# Appendix: Dissolution time of an isolated precipitate with the leading transient correction

## Premises and notation

A sphere of initial radius $r_0$ and uniform solute concentration $C_p$ lies in an unbounded matrix. At $t=0$ the matrix has the uniform concentration $C_0$. From then on the matrix side of the interface is held at $C_{eq}$, with $C_0<C_{eq}<C_p$. The diffusivity $D$ is constant, capillarity is neglected, so that $C_{eq}$ does not depend on the radius $R(t)$, and the matrix fills the vacated volume without flow. Define

$$\Delta C=C_{eq}-C_0,\qquad s=\frac{C_{eq}-C_0}{C_p-C_{eq}}\ll 1 .$$

Diffusion in the matrix and solute balance at the interface require

$$\frac{\partial C}{\partial t}=\frac{D}{r}\frac{\partial^2 (rC)}{\partial r^2}\quad (r>R),\qquad (C_p-C_{eq})\frac{dR}{dt}=D\left.\frac{\partial C}{\partial r}\right|_{r=R}.$$

With the steady gradient $-\Delta C/R$, the balance becomes $R\,dR/dt=-sD$. The zeroth-order solution is

$$R(t)=r_0\sqrt{1-t/t_0},\qquad t_0=\frac{r_0^2}{2sD}.$$

The diffusion length over this time is $\sqrt{Dt_0}=r_0/\sqrt{2s}$, which is much larger than $r_0$.

## Wrong attempt

**The derivation in this section is wrong, and so is its result.**

For a sphere of fixed radius $a$, the diffusion problem has the solution

$$C-C_0=\Delta C\,\frac{a}{r}\,\mathrm{erfc}\!\left(\frac{r-a}{2\sqrt{Dt}}\right),\qquad -\left.\frac{\partial C}{\partial r}\right|_{r=a}=\Delta C\left(\frac1a+\frac{1}{\sqrt{\pi Dt}}\right).$$

Replace $a$ by the instantaneous radius $R(t)$ and insert the gradient into the interface balance:

$$R\frac{dR}{dt}=-sD\left(1+\frac{R(t)}{\sqrt{\pi Dt}}\right).\tag{W}$$

Integrate until $R=0$, using the zeroth-order radius in the small second term. With $x=t/t_0$,

$$\frac{r_0^2}{2}=sD\,t_w+s\sqrt{\frac{D}{\pi}}\;r_0\sqrt{t_0}\int_0^1\sqrt{\frac{1-x}{x}}\,dx .$$

The integral equals $\pi/2$. Division by $sD$ and the relation $r_0\sqrt{t_0/D}=t_0\sqrt{2s}$ give the wrong answer

$$t_w=\frac{r_0^2}{2sD}\left[1-\sqrt{\frac{\pi s}{2}}\right]\qquad\text{(wrong)}.$$

## The symptom

The profile behind (W) is the fixed-sphere profile with $a=R(t)$. Its excess solute in the matrix is

$$\int_R^\infty 4\pi r^2 (C-C_0)\,dr=4\pi\Delta C\,R\left[Dt+2R\sqrt{\frac{Dt}{\pi}}\right].$$

This vanishes as $R\to0$. At the moment of complete dissolution the assumed profile therefore contains no excess solute. Conservation demands that the matrix then hold the whole initial excess of the particle, $\tfrac{4\pi}{3}r_0^3(C_p-C_0)$. The profile has lost all of it.

## The faulty line

The fault is the replacement $a\to R(t)$ in the transient term of (W). In the steady term the replacement is justified to leading order: the field within a few radii adjusts in a time of order $R^2/D$, and $R^2/(Dt_0)\le 2s$. The transient term comes from the field at distances of order $\sqrt{Dt}$. That field was built by earlier emission, when the sphere was larger, so it depends on the history of $R$ and not on its present value alone.

## Mended derivation

**An exact balance.** Let

$$M(t)=\int_R^\infty r\,(C-C_0)\,dr .$$

Differentiate, use the diffusion equation for $r(C-C_0)$, and let the field and its gradient vanish at infinity:

$$\frac{dM}{dt}=-R\frac{dR}{dt}\Delta C-D\left.\frac{\partial}{\partial r}\bigl[r(C-C_0)\bigr]\right|_{r=R}.$$

By the interface balance, the derivative at $R$ is $\Delta C+R\,(C_p-C_{eq})(dR/dt)/D$. Since $C_p-C_{eq}=\Delta C/s$,

$$(1+s)\,R\frac{dR}{dt}=-s\left(D+\frac{1}{\Delta C}\frac{dM}{dt}\right).\tag{1}$$

Under the stated premises this holds without expansion in $s$.

**The far field.** To leading order as $s\to0$, the sphere emits solute at the rate $4\pi D\,\Delta C\,R(\tau)$. Seen from distances of order $\sqrt{Dt_0}$ it is a point source, so

$$C-C_0=\int_0^t\frac{4\pi D\,\Delta C\,R(\tau)}{[4\pi D(t-\tau)]^{3/2}}\exp\!\left[-\frac{r^2}{4D(t-\tau)}\right]d\tau .$$

Multiply by $r$ and integrate from $r=0$. The added range $r<R$ contributes an amount of order $\Delta C\,r_0^2$, smaller than $M$ by a factor of order $\sqrt s$. Because $\int_0^\infty r\,e^{-r^2/4D\theta}dr=2D\theta$,

$$M(t)=\Delta C\sqrt{\frac{D}{\pi}}\int_0^t\frac{R(\tau)}{\sqrt{t-\tau}}\,d\tau .\tag{2}$$

**The history integral.** Insert the zeroth-order radius and substitute $\tau=t-t_0z^2$, with $x=t/t_0$:

$$\int_0^t\frac{R(\tau)}{\sqrt{t-\tau}}\,d\tau=r_0\sqrt{t_0}\,g(x),$$

$$g(x)=2\int_0^{\sqrt x}\sqrt{1-x+z^2}\,dz=\sqrt x+(1-x)\,\mathrm{artanh}\sqrt x .$$

Hence $g(0)=0$, and $g(x)\to1$ as $x\to1$. The transient contribution to (1) is

$$\frac{1}{\Delta C}\frac{dM}{dt}=D\sqrt{\frac{2s}{\pi}}\;g'(x),\qquad g'(x)=\frac{1}{\sqrt x}-\mathrm{artanh}\sqrt x .$$

Equation (W) has $\sqrt{(1-x)/x}$ in place of $g'(x)$. That expression stays positive up to the end, whereas $g'$ changes sign at $x=$ 0.695. From then on the dissolution is slower than the steady gradient at the same radius would give.

**The dissolution time.** Integrate (1) from $r_0$ to zero radius, using $g(1)-g(0)=1$ in the small term:

$$(1+s)\frac{r_0^2}{2}=sD\left[t_d+t_0\sqrt{\frac{2s}{\pi}}\right].$$

The term $s$ on the left is of higher order than $\sqrt s$ and is dropped. The result is

$$\boxed{\,t_d=\frac{r_0^2}{2sD}\left[1-\sqrt{\frac{2s}{\pi}}\right]\,}$$

to leading correction in $s$. The integral $\pi/2$ of the wrong attempt has been replaced by 1.

The correct integrated transient term $g(x)$ and its wrong counterpart from (W), $\int_0^x\sqrt{(1-y)/y}\,dy$, are compared as functions of $\sqrt x=\sqrt{t/t_0}$; neither depends on $s$. They agree at early times, but $g$ passes through a maximum at $\sqrt x=$ 0.834 and falls to 1, whereas the wrong term keeps rising to $\pi/2$.

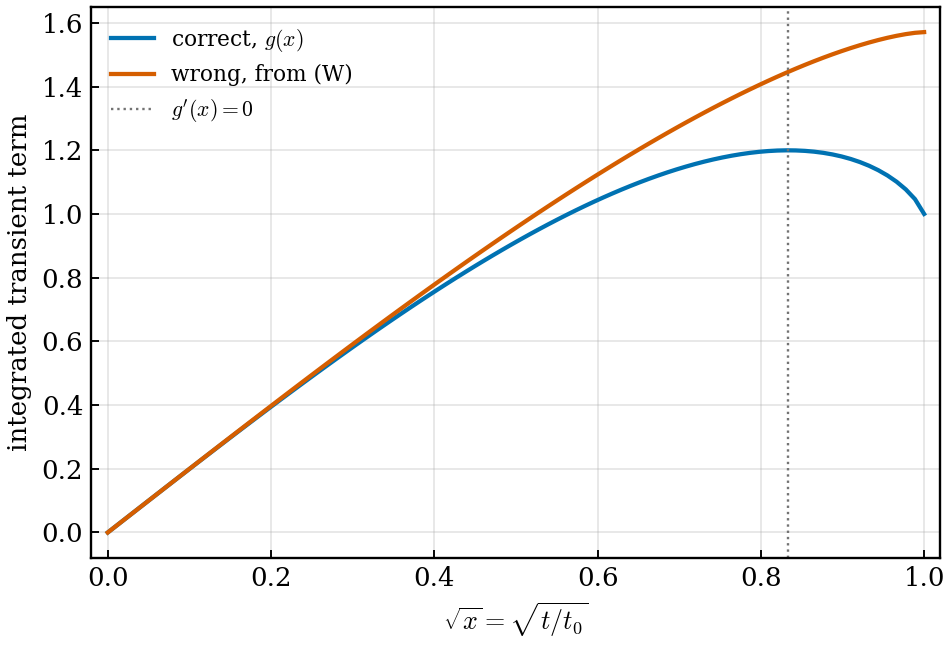

## Size of the error

The two results differ by

$$t_d-t_w=t_0\sqrt{\frac{2s}{\pi}}\left(\frac{\pi}{2}-1\right).$$

The wrong attempt thus overstates the correction by 57.1 % for every $s$ to which the expansion applies, and it predicts too short a time.

Consider a model iron silicide particle of diameter 50 nm in silicon at 900 °C, so that $r_0=$ 25 nm. The following parameters are assumed for the model at this temperature.

| Assumed parameter | Value |
|---|---|
| $D$ of dissolved iron | 10⁻⁶ cm²/s |
| $C_{eq}$ | 4 × 10¹³ cm⁻³ |
| $C_0$ | 10¹³ cm⁻³ |
| $C_p$, iron in the particle | 2.5 × 10²² cm⁻³ |

They give the following values.

| Model result | Value |
|---|---|
| $s$ | 1.20 × 10⁻⁹ |
| $t_0$ | 2600 s |
| correct fractional correction, $\sqrt{2s/\pi}$ | 2.76 × 10⁻⁵ |
| wrong fractional correction, $\sqrt{\pi s/2}$ | 4.34 × 10⁻⁵ |
| correct shortening of $t_0$ | 0.0720 s |
| wrong shortening of $t_0$ | 0.113 s |
| error $t_d-t_w$ | 0.0411 s |
| error relative to $t_0$ | 1.58 × 10⁻⁵ |

The slip changes the correction by more than half its correct value, but changes the total time by less than one part in ten thousand. The dropped term $s\,t_0$ is less than a thousandth of the error, so it does not blur the comparison.

The diffusion length $\sqrt{Dt_0}$ is 0.510 mm in this model. The premise of isolation therefore requires a matrix that extends far beyond this length, without surfaces or other particles within it.